Dear colleague,

This letter treats the ground state of a hydrogen-like ion in a weak static electric field. I derive the leading decay rate from a trajectory in imaginary time, obtain from it the leading growth of the Stark coefficients under the analyticity premise of section 5, and recover the leading width from that growth by Borel's method.

1. PREMISES AND SCALING

One nonrelativistic electron moves around a fixed point nucleus of charge Z in a static uniform field of strength F > 0. Spin is left out. In atomic units (ħ = mₑ = e = 4πε₀ = 1), with the field along +z,

H = −½∇² − Z/r + F z.

The force on the electron points towards negative z. The decaying state has an outgoing wave there and the energy E = E_r − iΓ/2, so its probability near the nucleus decays as exp(−Γt). The symbol ~ means that the ratio of the two sides tends to 1 in the stated limit.

Put r = ρ/Z and f = F/Z³. Then

H = Z² [−½∇ρ² − 1/ρ + f ρ_z].

Hence E(Z,F) = Z² E(1,f) and Γ(Z,F) = Z² Γ(1,f). It is enough to solve Z = 1 for f → 0; I write r and z for the scaled coordinates from here on.

2. SEPARATION

Use parabolic coordinates ξ = r + z and η = r − z. Escape means η → ∞. For a state without dependence on the azimuth φ,

∇² = [4/(ξ+η)] [∂ξ(ξ∂ξ) + ∂η(η∂η)].

Multiply (H − E)ψ = 0 by −(ξ+η)/2, and use r = (ξ+η)/2 and z = (ξ−η)/2. With ψ = π^(−1/2) u(ξ)v(η) the equation splits into

(ξu′)′ + (β₁ + Eξ/2 − fξ²/4)u = 0,
(ηv′)′ + (β₂ + Eη/2 + fη²/4)v = 0,
β₁ + β₂ = 1.

At f = 0 the ground state has E = −1/2, β₁ = β₂ = 1/2, u = exp(−ξ/2) and v = exp(−η/2). Its norm is 1, because the volume element is ¼(ξ+η) dξ dη dφ.

For the first order in f, write v = exp(−η/2)[1 + f g(η)] and β₂ = 1/2 − f/2, keeping E = −1/2. The terms linear in f give

(η e^(−η) g′)′ = (1/2 − η²/4) e^(−η).

Integration from 0 gives η e^(−η) g′ = e^(−η)(η² + 2η)/4, so g = η²/8 + η/2. Reversing the sign of f gives u, with β₁ = 1/2 + f/2. The two constants add up to 1, so E has no term linear in f.

Two consequences follow. The energy is −1/2 + O(f²). And v = exp(−η/2) holds with a relative error that tends to zero up to the matching point

η₀ = f^(−1/4),

since f η₀² = f^(1/2) → 0 while η₀ → ∞.

3. THE BARRIER AND THE BOUNCE

Set v = χ/√η. The first derivative disappears, and χ″ = q²χ with

q² = −E/2 − β₂/η − 1/(4η²) − fη/4.

Between η₀ and the turning point η_t, where q = 0, the decaying semiclassical solution that joins the inner one is

χ(η) = √η₀ exp(−η₀/2) [q(η₀)/q(η)]^(1/2) exp(−∫ q dη′), integrated from η₀ to η.

The condition |q′|/q² → 0 holds at η₀, where this ratio is of order 1/η₀² + f, and at every fixed value of fη below 1, where it is of order f. The turning point is treated separately in section 4.

The exponent has a reading in imaginary time. The equation for χ is that of a particle with Hamiltonian p² + V(η) and energy −1/4. Here V = −fη/4 − 1/(2η) to the order needed. In the imaginary time τ of this auxiliary particle, dη/dτ = 2q. Without the Coulomb term 2q = √(1 − fη), which is solved by

η(τ) = 1/f − fτ²/4, −2/f ≤ τ ≤ 2/f.

The path leaves η = 0, turns at η = 1/f and returns: it is the bounce. Its abbreviated action is

∫ q (dη/dτ) dτ, with q taken positive on the way out and negative on the way back,
= ∫ 2q² dτ = ∫ (f²τ²/8) dτ = 2/(3f).

This is the exponent of the decay rate. The prefactor needs the part of the path beyond η₀ and the Coulomb term.

Let 2S = 2∫ q dη from η₀ to η_t. The terms left out of V change 2S by amounts that vanish as f → 0: the term 1/(4η²) contributes O(1/η₀), the shift of β₂ contributes O(f ln(1/f)), and the shift of E contributes O(f). The factor 1/q in these estimates is integrable at the turning point.

To add the Coulomb term, multiply it by λ and let λ run from 0 to 1:

2S(λ) = ∫ √(1 − fη − 2λ/η) dη.

The integrand is zero at the moving endpoint, so that endpoint adds nothing to the derivative:

d(2S)/dλ = −∫ dη / [η √(1 − fη − 2λ/η)].

With s = fη the root equals √(s₊ − s) √(1 − s₋/s), where s₊ = 1 + O(f) and s₋ = O(f). In the range of integration s₋/s is at most O(1/η₀). The integral therefore differs from its value at λ = 0 by O(ln(1/f)/η₀) + O(f ln(1/f)), which tends to zero. Two elementary integrals remain, both from η₀ to 1/f:

∫ √(1 − fη) dη = [2/(3f)](1 − fη₀)^(3/2) = 2/(3f) − η₀ + O(fη₀²),

∫ dη/[η√(1 − fη)] = 2 artanh √(1 − fη₀) = ln[4/(fη₀)] + O(fη₀).

Thus

2S = 2/(3f) − η₀ − ln[4/(fη₀)] + o(1).

The logarithm is the Coulomb attraction 1/(2η) integrated over τ along both legs of the bounce outside η₀. The attraction lowers the action and raises the rate by the factor 4/(fη₀).

4. FROM THE BARRIER TO THE OUTGOING CURRENT

Near η_t, q² is linear in η and the equation becomes Airy's. Let x be proportional to η_t − η, positive inside the barrier, and let ζ = (2/3)|x|^(3/2). The combination Bi(x) + i Ai(x) behaves as

π^(−1/2) x^(−1/4) exp(ζ) for x → +∞,
π^(−1/2) |x|^(−1/4) exp[i(ζ + π/4)] for x → −∞.

The first form decays as η increases towards η_t. The second is an outgoing wave, because ζ increases with η outside. Both have the same amplitude, so with the local momentum p = √(−q²) outside the barrier

|χ|² p = η₀ exp(−η₀) q(η₀) exp(−2S).

As q(η₀) → 1/2, inserting 2S gives

|χ|² p ~ η₀ exp(−η₀) · ½ · [4/(fη₀)] exp(η₀) exp[−2/(3f)] = (2/f) exp[−2/(3f)].

The arbitrary matching point has cancelled.

The current through a surface of constant η follows from the scale factors h_ξ = ½√((ξ+η)/ξ), h_η = ½√((ξ+η)/η) and h_φ = √(ξη). They combine to h_ξ h_φ/h_η = η, so the total outward current is

J = 2πη ∫ Im(ψ* ∂ηψ) dξ = 2 |χ|² p ∫ u² dξ.

The factor 1/π came from ψ, and η cancelled against |v|² = |χ|²/η. Since ∫ exp(−ξ) dξ = 1, the remaining integral tends to 1. The inner state has unit norm in the limit, so conservation of probability gives Γ = J:

Γ(1,f) ~ (4/f) exp[−2/(3f)], f → 0.

Restoring Z with Γ(Z,F) = Z² Γ(1,F/Z³),

Γ ~ (4Z⁵/F) exp[−2Z³/(3F)], F/Z³ → 0.

5. THE DISPERSION RELATION

Return to Z = 1. Reflection z → −z exchanges F and −F, so the perturbation series contains even powers:

E(F) ≃ Σ E_N F^N, N = 0, 2, 4, …

Here ≃ denotes an asymptotic series. I now use an analyticity premise. As a function of X = F², the resonance energy continues to a disc |X| < R₀ cut along the positive real axis. It is bounded there, and the perturbation series is its asymptotic expansion at X = 0. On the upper side of the cut its value is E_r − iΓ/2; on the lower side it is the complex conjugate.

Take R < R₀ and apply Cauchy's formula to the circle |X| = R joined to the two sides of the cut. A small circle around X = 0 contributes nothing in the limit, because E is bounded. The jump across the cut is 2i Im E = −iΓ, hence

E(X) = −(1/2π) ∫ Γ(X′)/(X′ − X) dX′ + (1/2πi) ∮ E(X′)/(X′ − X) dX′.

The first integral runs from 0 to R, the second over the circle. Let X approach 0 along the negative axis and expand both integrals in X. The moments of Γ exist, because Γ is exponentially small at X′ → 0. An asymptotic expansion has unique coefficients, so with N = 2k

E_N = −(1/2π) ∫ Γ(X′) X′^(−k−1) dX′ + O(R^(−k)).

Put X′ = F² and dX′ = 2F dF, and insert the width:

E_N ~ −(1/2π) ∫ (4/F) exp[−2/(3F)] F^(−N−2) 2F dF
= −(4/π) ∫ F^(−N−2) exp[−2/(3F)] dF.

With y = 1/F and the upper limit in F moved to infinity, this becomes

−(4/π) ∫ y^N exp(−2y/3) dy = −(4/π)(3/2)^(N+1) N!.

The asymptotic form of Γ is sufficient for this step. For any δ > 0 there is a field F_δ below which the relative error of Γ is smaller than δ. Fields above F_δ contribute at most a constant times F_δ^(−N), which divided by N!(3/2)^N tends to zero. The same holds for the circle and for the extension of the upper limit. Therefore

E_N ~ −(4/π)(3/2)^(N+1) N!, N even, N → ∞.

The high-order coefficients are all negative, and their factorial growth gives the series zero radius of convergence. For general Z the coefficient of F^N is Z^(2−3N) E_N.

6. WHAT BOREL SUMMATION RETURNS

Divide out the factorial and define B(t) = Σ (E_N/N!) t^N. Since N! = ∫ y^N exp(−y) dy, the candidate for the sum is

∫ exp(−y) B(Fy) dy, y from 0 to ∞.

The coefficients of B approach −(6/π)(3/2)^N with N even. By Abel's theorem for power series,

[1 − (3t/2)²] B(t) → −6/π as t → 2/3 from below.

Thus B diverges like 1/(2/3 − t) on the path of integration. The integral does not exist for F > 0, and the series is not Borel summable there.

Keep the leading part of the coefficients, which sums to

B₀(t) = −(6/π)/[1 − (3t/2)²].

Its pole in y is at y₀ = 2/(3F). Near it 1/[1 − (y/y₀)²] has the residue −y₀/2. A path passing above the pole adds −iπ times the residue of the full integrand to the real principal value. The imaginary part is then

−π · (−6/π) · (−y₀/2) exp(−y₀) = −3y₀ exp(−y₀) = −(2/F) exp[−2/(3F)].

This is −Γ/2 with the leading width. A path below the pole gives +Γ/2. The imaginary ambiguity is thus ±Γ/2, and the two prescriptions differ by Γ in magnitude. The upper path selects the outgoing, decaying state. Changing a finite number of coefficients adds a real polynomial in F and leaves this imaginary part as it is.

7. NUMERICAL ILLUSTRATION: Li²⁺

The ion Li²⁺ has one electron and Z = 3. Let the static field be 400 V/nm. The atomic unit of field is E_h/(e a₀) = 514 V/nm, with E_h the hartree energy and a₀ the Bohr radius. The scaled field and the bounce action are

f = F/Z³ = 0.02881,
2/(3f) = 23.14.

The leading formula, with the factor Z² E_h restoring the energy unit, gives

Γ = Z² E_h (4/f) exp[−2/(3f)] = 3.03 × 10⁻⁶ eV,
Γ/ħ = 4.61 × 10⁹ s⁻¹,
ħ/Γ = 0.217 ns.

The two ways around the Borel pole assign the energy imaginary parts of ∓1.52 × 10⁻⁶ eV. The upper sign belongs to the ion that loses its electron.

The plot below shows the leading decay rate Γ/ħ of this ion against the static field, with Z = 3 held fixed. The rate climbs by many orders of magnitude, most steeply at weak fields, where the bounce action 2/(3f) changes fastest. Halving the field of the example lowers the rate from 4.61 × 10⁹ s⁻¹ to 0.82 s⁻¹.

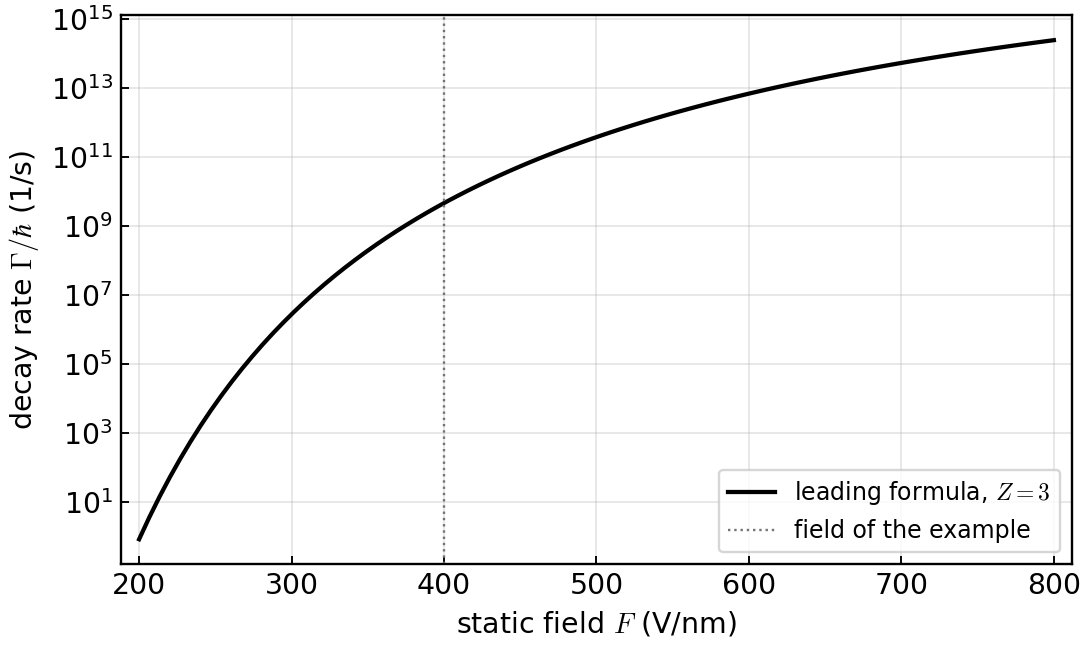

